SERIES-RESISTANCE CRITERION AGAINST THERMAL RUNAWAY OF A BREAKDOWN SPOT
Solution key

QUESTION

A hard breakdown spot in SiO₂ is fed from a constant voltage V through a driver of constant resistance Rs. The resistance R(T) of the spot falls with its temperature T at the relative rate

q = −d ln R/dT > 0.

The spot loses heat to surroundings at the fixed temperature T₀ through a constant thermal resistance Z. P is the electrical power turned into heat in the spot.

(a) Show from the heat balance that a steady state is thermally stable if

Z P q (R − Rs)/(R + Rs) < 1,   (1)

with P, q and R taken at that steady state, and that Rs ≥ R suffices. (8 marks)

(b) Derive the same criterion from the electrical small-signal response of the spot. (8 marks)

(c) State what each route assumes. (4 marks)

(d) Apply the criterion to a spot with R = 10000 Ω at its steady temperature, Rs = 20000 Ω, V = 3 V and T₀ = 300 K. Use an assumed thermal resistance Z = 2 × 10⁶ K/W and an assumed rate q = 0.008 K⁻¹, independent of temperature. Compare with the same spot held at the same steady state by a constant voltage without series resistance. (10 marks)

Conventions: T₁ is the steady temperature under test. "Stable" means that after any sufficiently small displacement the temperature returns to T₁. Two abbreviations are used:

g = Z P q,   m = (R − Rs)/(R + Rs).

Criterion (1) then reads g m < 1. The voltage V is nonzero and R is positive, so P > 0 and g > 0.

PART (a): HEAT BALANCE AND THE SIGN OF THE NET HEATING

Step 1. Power as a function of temperature.
The same current I = V/(R + Rs) flows through driver and spot. The spot therefore receives

P(T) = I²R = V² R/(R + Rs)².   (2)

With V and Rs fixed, temperature enters through R(T) alone.

Step 2. Heat balance.
Let C(T) > 0 be the heat capacity of the spot. Then

C dT/dt = N(T),   N(T) = P(T) − (T − T₀)/Z.   (3)

N is the net heating. A steady state is a zero of N, so Z P = T₁ − T₀ there.

Step 3. Stability from the sign of N.
Suppose dN/dT < 0 at T₁. Then there is an interval around T₁ in which N > 0 below T₁ and N < 0 above it. By (3), a temperature in this interval rises if it is below T₁ and falls if it is above. It moves monotonically towards T₁ and cannot come to rest earlier, because N has no other zero in the interval. The steady state is stable.

If dN/dT > 0 at T₁, both signs are reversed and every small displacement grows. The steady state is unstable.

From (3), the condition dN/dT < 0 is

Z dP/dT < 1.   (4)

Step 4. Slope of the power.
The logarithm of (2) is

ln P = 2 ln V + ln R − 2 ln(R + Rs).

Its derivative, with dR/dT = −qR, is

(1/P) dP/dT = −q + 2qR/(R + Rs)
= q [2R − (R + Rs)]/(R + Rs)
= q (R − Rs)/(R + Rs).   (5)

The first term is the loss of power through the smaller resistance at fixed current. The second is the gain through the larger current.

Step 5. Criterion.
Inserting (5) into (4) gives

Z P q (R − Rs)/(R + Rs) < 1,

which is (1). If the left side exceeds 1, the steady state is unstable. If it equals 1, the first derivative of N vanishes and this test does not decide.

Step 6. The sufficient series resistance.
If Rs ≥ R at the steady state, then m ≤ 0. Since g > 0, the left side of (1) is zero or negative, and the criterion holds whatever the values of Z, P and q.

No smaller Rs has this property. For Rs < R the factor m is positive, and any g > (R + Rs)/(R − Rs) violates (1).

Step 7. A condition on the cold spot.
Let Rs ≥ R(T₀), and let R fall with temperature throughout T ≥ T₀. Then Rs ≥ R(T) at every such temperature, and by (5) the power never increases with T. Hence:

- N decreases strictly with T.
- N(T₀) = P(T₀) > 0.
- N(T) < 0 as soon as T − T₀ > Z P(T₀).

N therefore has one zero. It is positive below this zero and negative above it, so every start at T ≥ T₀ leads to the same steady state.

PART (b): SMALL-SIGNAL IMPEDANCE OF THE SPOT

This route first treats the spot as a two-terminal element without reference to its supply. The driver is connected afterwards. Equation (2) is not used.

Step 1. Linearised equations of the spot.
Let U and I be the steady voltage across the spot and the steady current through it, so that U = RI and P = UI. Let u, i and θ be small deviations of voltage, current and temperature. To first order, Ohm's law gives

u = R i + I (dR/dT) θ = R i − q U θ.   (6)

The deviation of the power is U i + I u. The linearised heat balance is

C dθ/dt + θ/Z = U i + I u,   (7)

with C taken at T₁.

Step 2. Exponential time dependence.
Let all three deviations vary as exp(st), and let τ = ZC. Equation (7) becomes

(1 + sτ) θ = Z (U i + I u).   (8)

Step 3. Elimination of the temperature.
Multiply (6) by (1 + sτ) and insert (8):

(1 + sτ) u = (1 + sτ) R i − q Z U² i − q Z U I u.

With U² = RP and UI = P, this is

(1 + sτ + g) u = R (1 + sτ − g) i.   (9)

The small-signal impedance of the spot is therefore

ζ(s) = u/i = R (1 + sτ − g)/(1 + sτ + g).   (10)

Its value at s = 0 is the slope dU/dI of the static current-voltage curve:

ζ(0) = R (1 − g)/(1 + g).   (11)

This slope is negative when g > 1.

Step 4. Connection of the driver.
The supply voltage V = U + Rs I is constant, so the deviations obey

u = −Rs i.   (12)

Insertion into (9) gives

[R (1 + sτ − g) + Rs (1 + sτ + g)] i = 0.   (13)

The deviation i cannot vanish in a nonzero solution: i = 0 would give u = 0 by (12), and then θ = 0 by (6), because qU ≠ 0. The bracket must vanish:

(1 + sτ)(R + Rs) = g (R − Rs),

s = (g m − 1)/τ.   (14)

Step 5. Criterion.
Equations (6) and (12) fix i and u once θ is known:

i = q U θ/(R + Rs),   u = −Rs i.

The linearised system thus has one free initial value, and (14) gives its one exponent. The deviation decays if s < 0, which means

g m = Z P q (R − Rs)/(R + Rs) < 1.

This is again (1). By Lyapunov's theorem on linearisation, s < 0 makes the steady state of the full nonlinear equation stable, and s > 0 makes it unstable.

Step 6. The sufficient series resistance in electrical terms.
Adding Rs to (11) gives

Rs + ζ(0) = [R + Rs − g (R − Rs)]/(1 + g).   (15)

Since 1 + g > 0, criterion (1) is equivalent to Rs + ζ(0) > 0: the series resistance must outweigh the negative slope of the static curve. Solved for the resistance, this is

Rs > R (g − 1)/(g + 1).   (16)

For every g > 0 the fraction (g − 1)/(g + 1) is smaller than 1. The right side of (16) is therefore smaller than R, and Rs ≥ R suffices.

PART (c): WHAT EACH ROUTE ASSUMES

Common to both routes:

- One temperature T describes the spot.
- Heat flows out as (T − T₀)/Z, with constant Z and T₀.
- V and Rs are constant and do not depend on T.
- At each instant the spot obeys U = R(T) I and carries the driver current, so no charge is stored in parallel with it.
- The change of R with T is reversible. The breakdown path itself does not grow.

Route (a) assumes in addition:

- R(T) is differentiable at T₁ and continuous near it.
- C(T) is positive and continuous. Its value is not needed, because the sign of N decides.

Route (a) does not linearise the motion in time. It yields no decay rate, but its sign argument also covers large displacements, as in Step 7.

Route (b) assumes in addition:

- The deviations are small enough for first-order equations.
- R(T) is continuously differentiable near T₁, and C(T) is positive and continuously differentiable there, as used for the theorem on linearisation.

Route (b) gives the rate (14) and the impedance (10), which belongs to the spot alone. It makes no statement about large displacements.

PART (d): APPLICATION

The results below belong to the model with the assumed Z and q. They are not measured properties of SiO₂.

Step 1. Steady state.
Equation (2) gives

P = V² R/(R + Rs)² = 1.00 × 10⁻⁴ W.

The temperature rise is Z P = 200 K, so T₁ = 500 K. The voltage across the spot is U = VR/(R + Rs) = 1 V.

Step 2. Criterion with the driver.

g = Z P q = 1.60,
m = (R − Rs)/(R + Rs) = −0.333,
g m = −0.533 < 1.

The steady state is stable. Its sign already follows from Rs > R, without the assumed values of Z and q. By (14), a small deviation decays with the time constant τ/(1 − g m) = 0.652 τ.

Step 3. Criterion without series resistance.
Hold the spot at the same R, P and T₁ by applying the constant voltage U directly. Then Rs = 0 and m = 1, so

g m = 1.60 > 1.

The same steady state is now unstable.

Step 4. Smallest series resistance at this steady state.
Keep R, P and T₁ fixed, and adjust V to each choice of Rs. By (16), stability requires

Rs > R (g − 1)/(g + 1) = 2310 Ω.

The driver of 20000 Ω satisfies this condition.

Step 5. Course of the runaway without series resistance.
A constant q integrates to

R(T) = R₁ exp[−q (T − T₁)],   R₁ = R(T₁).

Let y = (T − T₀)/(T₁ − T₀). At the constant spot voltage U, the net heating divided by the steady power is

n(y) = exp[g (y − 1)] − y.

Its second derivative is positive, so n has at most two zeros. One is y = 1, where the slope g − 1 is positive; hence n < 0 just below y = 1. Since n(0) > 0, the other zero lies between 0 and 1. It is y = 0.358, at the temperature 372 K. There the power is smaller by the factor y, so Z P q = 0.573 < 1 and this cooler state is stable.

Above y = 1 the net heating stays positive. A spot displaced upwards from T₁ heats without limit in the model, which is thermal runaway. A spot displaced slightly downwards cools to the lower steady state.

Step 6. Heating from the ambient temperature with the driver.
At T₀ the model resistance is R₁ exp(g) = 4.95 × 10⁴ Ω. This exceeds Rs, so the cold-spot condition of part (a), Step 7, is not met. The following argument takes its place.

The resistances are equal, R = Rs, at the temperature

Te = T₁ − (1/q) ln(Rs/R₁) = 413 K.

Between T₀ and Te, R ≥ Rs, and by (5) the power does not fall with T. Hence Z P(T) ≥ Z P(T₀) = 184 K throughout this range, whereas T − T₀ is at most 113 K. The net heating is positive, and the range contains no steady state.

Above Te the power falls with T, so N decreases strictly and has the single zero T₁. A spot switched on at T₀ therefore heats up to 500 K and stays there.

The power supplied to the spot and the power lost from it are plotted against the spot temperature T, for the driver with Rs = 20000 Ω and V = 3 V and for the constant spot voltage U = 1 V, with R₁ = 10000 Ω, T₀ = 300 K, Z = 2 × 10⁶ K/W and q = 0.008 K⁻¹ in both cases. With rising temperature, the supply curve with the driver passes from above the loss line to below it at T₁ = 500 K, which makes the steady state stable. The curve for constant U passes from below to above at the same point, which makes it unstable, and meets the loss line a second time at the cooler stable state at 372 K.

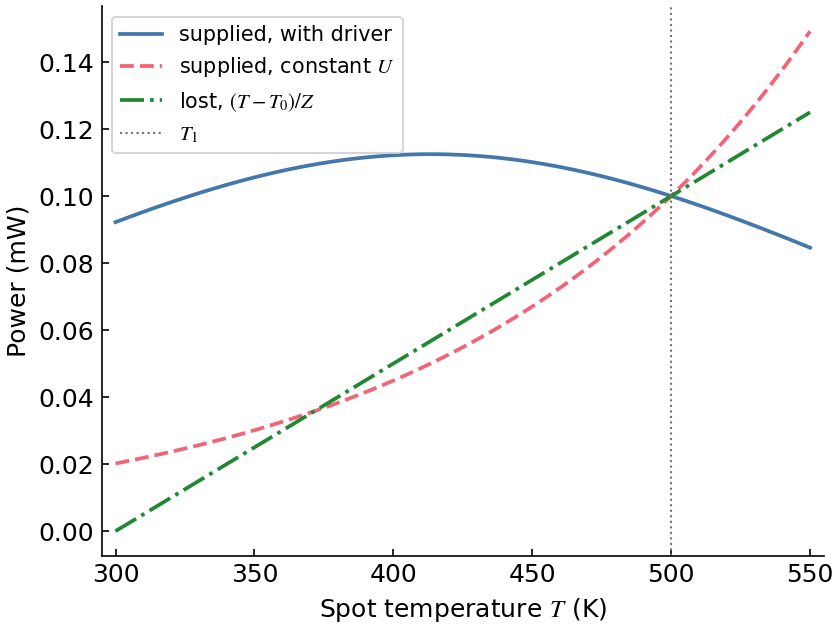

Answer: with the driver, g m = −0.533 and the spot is thermally stable. Under direct voltage drive at the same steady state, g m = 1.60 and it is unstable.